**Examiner:** A periodic alloy cell, one parabolic valley, 300 K, elastic scattering to first order. Why do both lines fall with slope −2?

**Student:** Reversing an electron of wave number $k$ takes a momentum transfer $2k$. The cell's shortest nonzero wave vector is $2\pi/L$, so the threshold is at $k=\pi/L$:

$$E=\frac{\hbar^2\pi^2}{2mL^2}.$$

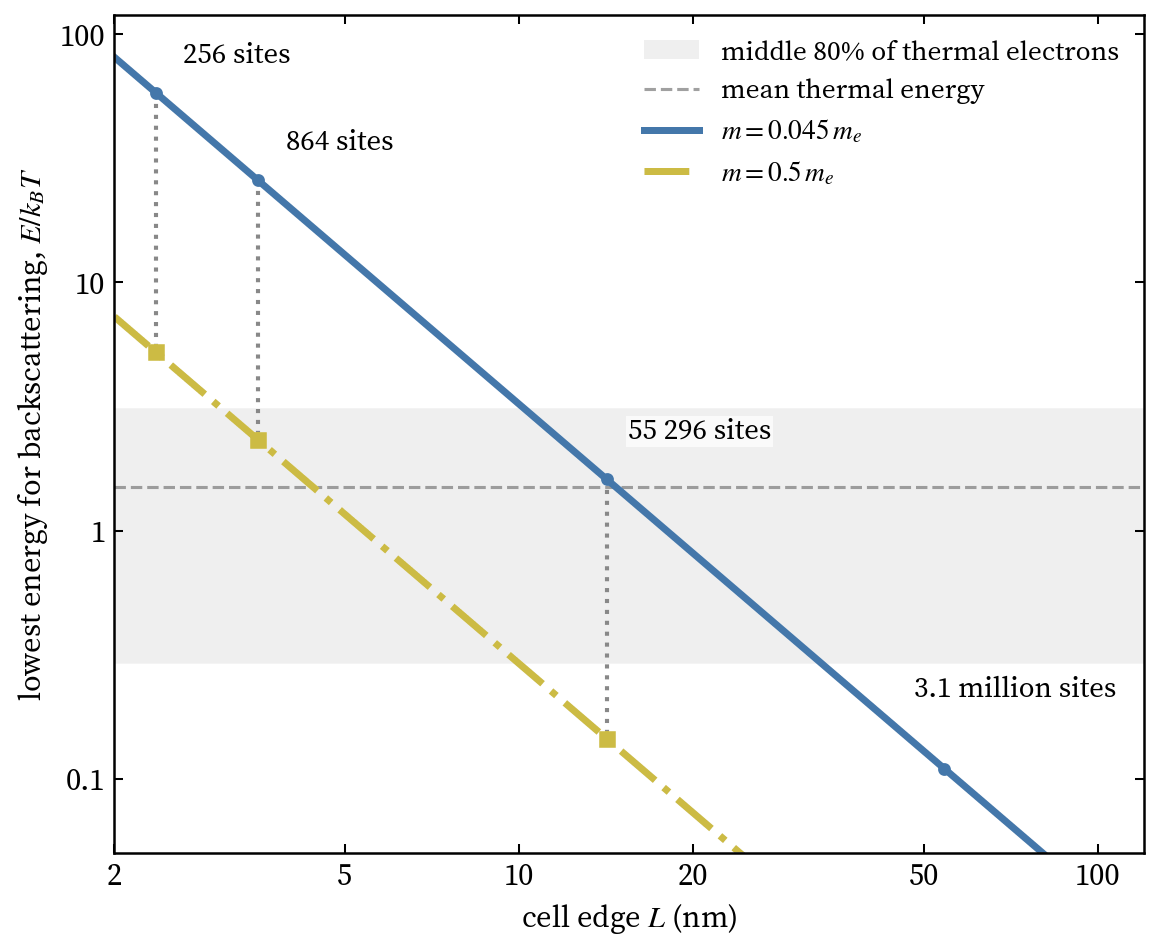

**Examiner:** Put the threshold at the mean thermal energy. How much smaller can the cell edge be for the heavier electron?

**Student:** Its mass is eleven times larger, so eleven times smaller.

**Examiner:** Follow the dashed line from yellow to blue.

**Student:** The edges at the two crossings differ by only a little over three. Eleven is the vertical gap, at fixed $L$. At fixed energy $mL^2$ is constant, so the edge scales as $m^{-1/2}$ and the number of sites as $m^{-3/2}$: about 37 times fewer.

**Examiner:** Now cool the light electrons to 75 K, with the same mass. Which edge puts the threshold at their mean energy?

**Student:** Twice the edge at the blue crossing, with eight times the sites. The mean energy has dropped to a quarter, and $L\propto(mT)^{-1/2}$.

**Examiner:** Would that cell give a converged rate?

**Student:** No. It only opens the first backscattering channel; averaging over the disorder needs many wave vectors, hence a larger cell.